Dear colleague,

The upper critical field of a dirty superconductor and its density of states just below that field are both governed by one energy, $\alpha=DeB$, where $D$ is the diffusion constant of the electrons and $B$ the magnetic field. I derive both results from the Usadel equation and then evaluate them for a model of your boron-doped diamond.

\medskip\noindent\textbf{Premises.}
I use SI units, give the electron the charge $-e$ with $e>0$, and write the Matsubara frequencies as energies, $\omega_n=(2n+1)\pi k_BT$ with $n=0,1,2,\dots$ The sample is an unbounded, homogeneous, isotropic $s$-wave superconductor with zero-field transition temperature $T_c$. The pairing is weak, with a dimensionless coupling constant $\lambda$ and a cutoff energy $\Omega$ much larger than $k_BT_c$ and $\alpha$. The electrons diffuse: their mean free path is much longer than the Fermi wavelength and much shorter than the length over which the pair potential $\Delta(\mathbf r)$ varies. Correspondingly, $\hbar/\tau$, with $\tau$ the elastic scattering time, is much larger than $k_BT_c$, $\alpha$ and the quasiparticle energies considered. The field couples to the orbital motion; the model has no Zeeman term and no magnetic impurities. Finally, I take the transition in the field to be continuous.

Under these conditions the normal and anomalous quasiclassical Green's functions, $g_n(\mathbf r)$ and $f_n(\mathbf r)$, obey the Usadel equation
\begin{equation}\label{usadel}
\omega_n f_n+\frac{\hbar D}{2}\left(g_n\,\Pi^2 f_n+f_n\nabla^2 g_n\right)=\Delta\,g_n,
\qquad
\boldsymbol\Pi=-i\nabla+\frac{2e}{\hbar}\mathbf A ,
\end{equation}
where $\mathbf A$ is the vector potential. They are normalised by
\begin{equation}\label{norm}
g_n^2+f_nf_n^*=1 ,
\end{equation}
and the normal state is $g_n=1$, $f_n=0$. The pair potential satisfies the self-consistency condition
\begin{equation}\label{self}
\Delta(\mathbf r)=2\pi k_BT\,\lambda\sum_{0<\omega_n<\Omega}f_n(\mathbf r).
\end{equation}
The local density of states at energy $E$, measured from the Fermi level, follows by continuing $g$ analytically through the half-plane $\mathrm{Re}\,\omega>0$:
\begin{equation}\label{dosdef}
\frac{N(\mathbf r,E)}{N_0}=\mathrm{Re}\,g(\mathbf r,\omega\to-iE+0^+),
\end{equation}
with $N_0$ the normal-state value.

\medskip\noindent\textbf{Linearisation.}
Because the transition is continuous, $\Delta$ tends to zero as $B$ approaches the upper critical field $B_{c2}$, and we can expand in it. Equations \eqref{usadel} and \eqref{norm} are unchanged when $\Delta$ and $f_n$ both change sign, so $f_n$ contains odd powers of $\Delta$ and $g_n$ even powers. The normalisation gives
\begin{equation}\label{gexp}
g_n=1-\tfrac12 f_nf_n^*+O(\Delta^4).
\end{equation}
The term $f_n\nabla^2g_n$ is therefore of third order, and in the other terms $g_n$ may be replaced by 1. What remains at first order is
\begin{equation}\label{lin}
\left(\omega_n+\frac{\hbar D}{2}\Pi^2\right)f_n=\Delta .
\end{equation}
The supercurrent is bilinear in $f_n$ and $f_n^*$, so the field it produces is of second order and enters \eqref{usadel} at third order. In \eqref{lin}, $\mathbf A$ is thus the potential of the uniform applied field. I define $B_{c2}(T)$ as the highest field at which \eqref{lin} and \eqref{self} have a nonzero bounded solution.

\medskip\noindent\textbf{Landau levels.}
Put the field along $z$ and choose $\mathbf A=(0,Bx,0)$. The operator $\Pi^2$ then commutes with translations along $y$ and $z$, so its eigenfunctions can be taken as $e^{iky+iqz}u(x)$. With the length $L=\sqrt{\hbar/2eB}$ and the coordinate $s=(x+kL^2)/L$, it acts on $u$ as
\begin{equation}
\Pi^2=-\frac{d^2}{dx^2}+\left(k+\frac{x}{L^2}\right)^2+q^2
=\frac{1}{L^2}\left(-\frac{d^2}{ds^2}+s^2\right)+q^2 .
\end{equation}
The last bracket is the harmonic oscillator, with eigenvalues $2m+1$ and eigenfunctions $H_m(s)e^{-s^2/2}$, where $H_m$ is a Hermite polynomial and $m=0,1,2,\dots$ Since $\hbar D/2L^2=DeB$, the operator $\hbar D\Pi^2/2$ has the eigenvalues
\begin{equation}\label{levels}
\varepsilon_{mq}=(2m+1)\,\alpha+\frac{\hbar Dq^2}{2},
\qquad \alpha=DeB .
\end{equation}
The smallest is $\alpha$, at $m=0$ and $q=0$. It does not depend on $k$, so any superposition
\begin{equation}\label{lll}
\Delta(\mathbf r)=\sum_k C_k\,e^{iky}\exp\left[-\frac{(x+kL^2)^2}{2L^2}\right]
\end{equation}
belongs to this lowest Landau level.

Equations \eqref{lin} and \eqref{self} are linear and diagonal in these eigenfunctions, so each can be treated separately. If $\Delta$ is an eigenfunction with eigenvalue $\varepsilon$, the solution of \eqref{lin} is
\begin{equation}\label{fsol}
f_n(\mathbf r)=\frac{\Delta(\mathbf r)}{\omega_n+\varepsilon}.
\end{equation}
No homogeneous solution can be added, because $\omega_n+\varepsilon_{mq}$ is positive for every level.

\medskip\noindent\textbf{The critical field.}
Insert \eqref{fsol} into \eqref{self} and cancel $\Delta(\mathbf r)$. With $\rho=\varepsilon/2\pi k_BT$, and with $M$ the number of frequencies below the cutoff,
\begin{equation}\label{sum}
\frac1\lambda=\sum_{n=0}^{M-1}\frac{1}{n+\frac12+\rho}
=\psi\left(M+\tfrac12+\rho\right)-\psi\left(\tfrac12+\rho\right).
\end{equation}
Here $\psi$ is the digamma function, and the sum telescopes by the recurrence $\psi(z+1)-\psi(z)=1/z$. For large $z$, $\psi(z)-\ln z$ tends to zero. As $M\simeq\Omega/2\pi k_BT$ is much larger than both 1 and $\rho$, equation \eqref{sum} becomes
\begin{equation}\label{cut}
\frac1\lambda=\ln\frac{\Omega}{2\pi k_BT}-\psi\left(\tfrac12+\rho\right).
\end{equation}
In zero field the lowest eigenvalue is $\varepsilon=0$, belonging to a uniform $\Delta$, and the condition defines $T_c$:
\begin{equation}\label{tc}
\frac1\lambda=\ln\frac{\Omega}{2\pi k_BT_c}-\psi\left(\tfrac12\right).
\end{equation}
Subtracting \eqref{cut} from \eqref{tc} removes both $\lambda$ and $\Omega$:
\begin{equation}\label{mode}
\ln\frac{T}{T_c}+\psi\left(\frac12+\frac{\varepsilon}{2\pi k_BT}\right)-\psi\left(\frac12\right)=0 .
\end{equation}

The derivative $\psi'(z)=\sum_{n\ge0}(n+z)^{-2}$ is positive. For $T<T_c$, the left side of \eqref{mode} therefore rises monotonically with $\varepsilon$, from a negative value at $\varepsilon=0$ to infinity, and has a single root $\varepsilon_*(T)$. A nonzero solution requires one of the levels \eqref{levels} to equal this root. If $DeB>\varepsilon_*$, every level lies above it and there is no solution. As the field is lowered, the first solution appears when the lowest level reaches $\varepsilon_*$. Hence $\Delta$ has the form \eqref{lll}, $f_n=\Delta(\mathbf r)/(\omega_n+\alpha)$, and the upper critical field is given by
\begin{equation}\label{bc2}
\boxed{\;\ln\frac{T}{T_c}+\psi\left(\frac12+\frac{\alpha}{2\pi k_BT}\right)-\psi\left(\frac12\right)=0,
\qquad \alpha=DeB_{c2}(T).\;}
\end{equation}

Near $T_c$ the root is small. To first order in $T_c-T$, we have $\ln(T/T_c)=-(T_c-T)/T_c$, and the difference of digamma functions is $\psi'(\frac12)\,\alpha/2\pi k_BT_c$. With $\psi'(\frac12)=\pi^2/2$ this gives $\alpha=4k_B(T_c-T)/\pi$, so the magnitude of the slope at $T_c$ is
\begin{equation}\label{slope}
S\equiv\left|\frac{dB_{c2}}{dT}\right|_{T_c}=\frac{4k_B}{\pi eD}.
\end{equation}
As $T\to0$, the logarithm in \eqref{bc2} diverges, so the argument of the first digamma function must grow without bound. That function then tends to $\ln(\alpha/2\pi k_BT)$, and $T$ cancels between the two logarithms, leaving $\ln(\alpha/2\pi k_BT_c)=\psi(\frac12)$. Now $\psi(\frac12)=-\gamma-2\ln2$, where $\gamma$ is Euler's constant, and therefore
\begin{equation}\label{zero}
\alpha(0)=\frac{\pi}{2e^{\gamma}}\,k_BT_c=0.882\,k_BT_c .
\end{equation}
In $e^\gamma$, as in the other exponentials, $e$ is the base of natural logarithms. Dividing $B_{c2}(0)=\alpha(0)/De$ by \eqref{slope} eliminates the diffusion constant:
\begin{equation}\label{ratio}
\boxed{\;B_{c2}(0)=\frac{\pi^2}{8e^{\gamma}}\,T_c\,S=0.693\;T_c\left|\frac{dB_{c2}}{dT}\right|_{T_c}.\;}
\end{equation}

\medskip\noindent\textbf{The density of states.}
Just below $B_{c2}$, and to leading order in the distance from it, $\Delta$ keeps the form \eqref{lll} and $\alpha$ takes its value from \eqref{bc2}. The first-order $f_n$ is enough to fix $g_n$ to second order through \eqref{gexp}. Since $\omega_n+\alpha$ is real, $g_n$ is the value at $\omega=\omega_n$ of
\begin{equation}\label{g2}
g(\mathbf r,\omega)=1-\frac{|\Delta(\mathbf r)|^2}{2(\omega+\alpha)^2}.
\end{equation}
The pole of this function lies at $\omega=-\alpha$, so it is analytic and bounded for $\mathrm{Re}\,\omega\ge0$. By Carlson's theorem, no other function with these properties takes the same values at all the $\omega_n$, and \eqref{g2} is the required continuation. Throughout this half-plane $|\omega+\alpha|\ge\alpha$, so the first-order amplitude $|\Delta/(\omega+\alpha)|$ is at most $|\Delta|/\alpha$. The condition $|\Delta(\mathbf r)|\ll\alpha$ thus keeps it small at every real energy, the Fermi level included.

Setting $\omega=-iE$ and using
\begin{equation}
\frac{1}{(\alpha-iE)^2}=\frac{\alpha^2-E^2+2i\alpha E}{(\alpha^2+E^2)^2},
\end{equation}
we obtain from \eqref{dosdef}, to second order in $\Delta$,
\begin{equation}\label{dos}
\boxed{\;\frac{N(\mathbf r,E)}{N_0}=1-\frac{|\Delta(\mathbf r)|^2}{2}\,\frac{\alpha^2-E^2}{(\alpha^2+E^2)^2}.\;}
\end{equation}

The energy derivative of the last fraction is $2E(E^2-3\alpha^2)/(\alpha^2+E^2)^3$. The density of states therefore has its minimum at $E=0$ and its maxima at $E=\pm\sqrt3\,\alpha$, with
\begin{equation}\label{extrema}
\frac{N(\mathbf r,0)}{N_0}=1-\frac{|\Delta(\mathbf r)|^2}{2\alpha^2},
\qquad
\frac{N(\mathbf r,\pm\sqrt3\,\alpha)}{N_0}=1+\frac{|\Delta(\mathbf r)|^2}{16\alpha^2}.
\end{equation}
For $|\Delta|\ll\alpha$ the minimum is positive. There are states at every energy although the pair potential is nonzero: the superconductor is gapless. The same fraction is the derivative of $E/(\alpha^2+E^2)$, which vanishes at $E=0$ and at infinity. The states removed from $|E|<\alpha$ therefore reappear in full at $|E|>\alpha$.

The linear equations leave the coefficients $C_k$, and with them the size of $\Delta$, undetermined. In \eqref{dos}, however, position and energy enter through separate factors. The local value of $|\Delta|^2$ sets the depth of the dip, which vanishes to this order at a zero of $\Delta$, while $\alpha$ sets its width. Wherever $\Delta\ne0$, the spectrum crosses $N_0$ at $E=\pm\alpha$, and by \eqref{slope}
\begin{equation}\label{cross}
\alpha=\frac{4k_B}{\pi}\,\frac{B_{c2}(T)}{S}.
\end{equation}
You can thus predict the crossing energy from the critical-field curve without knowing $\Delta$.

\medskip\noindent\textbf{Numerical illustration.}
Take a model of boron-doped diamond with $T_c=4$~K that is assumed to obey the premises above, with an assumed diffusion constant $D=1$~cm$^2$/s. The numbers that follow belong to this model. For the cutoff I assume $\Omega=k_B\Theta$, where $\Theta=2250$~K is the Debye temperature of diamond (compiled value, Råsander 2015). Equation \eqref{tc} then gives $\lambda=0.155$, and \eqref{zero} gives $\Omega/\alpha(0)=638$, in keeping with the premises of weak coupling and a large cutoff.

The slope \eqref{slope} is $S=1.10$~T/K. A straight line with this slope would reach 4.39~T at zero temperature, whereas \eqref{ratio} gives $B_{c2}(0)=3.04$~T, at which field $L=10.4$~nm. Solving \eqref{bc2} at intermediate temperatures completes the curve:
\begin{center}
\begin{tabular}{ccc}
\hline
$T$ (K) & $\alpha$ (meV) & $B_{c2}$ (T)\\
\hline
0 & 0.304 & 3.04\\
1 & 0.271 & 2.71\\
2 & 0.198 & 1.98\\
3 & 0.105 & 1.05\\
\hline
\end{tabular}
\end{center}

Now let the sample be at 1~K, just below its critical field of 2.71~T, and consider a point where the pair potential has the assumed magnitude $|\Delta|=0.05$~meV, so that $|\Delta|/\alpha=0.185$. By \eqref{extrema}, the density of states at the Fermi level is $0.9829\,N_0$. It rises through $N_0$ at $|E|=0.271$~meV, reaches its maximum of $1.0021\,N_0$ at $|E|=0.469$~meV, and returns to $N_0$ from above at higher energies.

The crossings at $E=\pm\alpha$ stay in place when the pair potential changes. The figure shows this by plotting \eqref{dos} at $T=1$~K, where $\alpha=0.271$~meV, for the point with $|\Delta|=0.05$~meV and for one where the pair potential is half as large. At the second point the dip has the same width but a quarter of the depth, and in both spectra the maxima exceed $N_0$ by only one eighth of the depth of the dip.

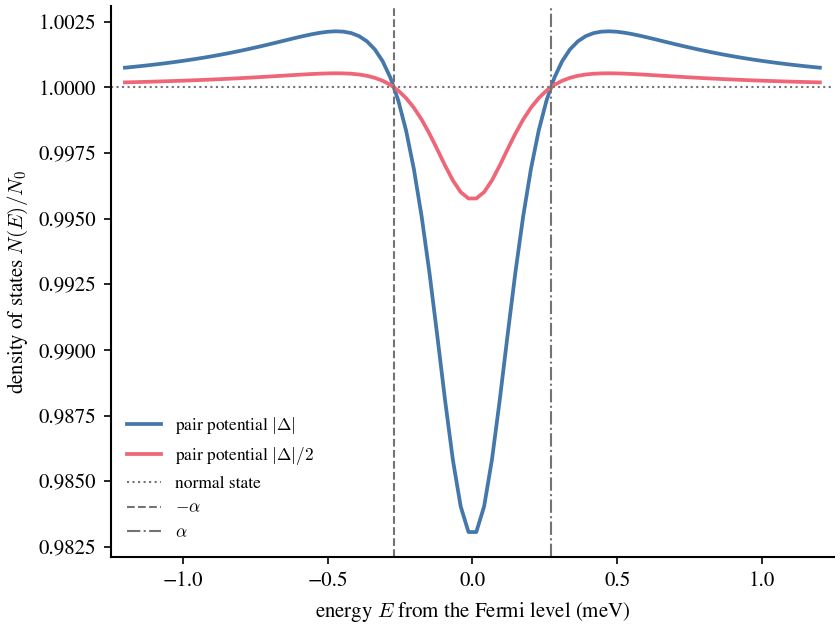

\medskip\noindent With best regards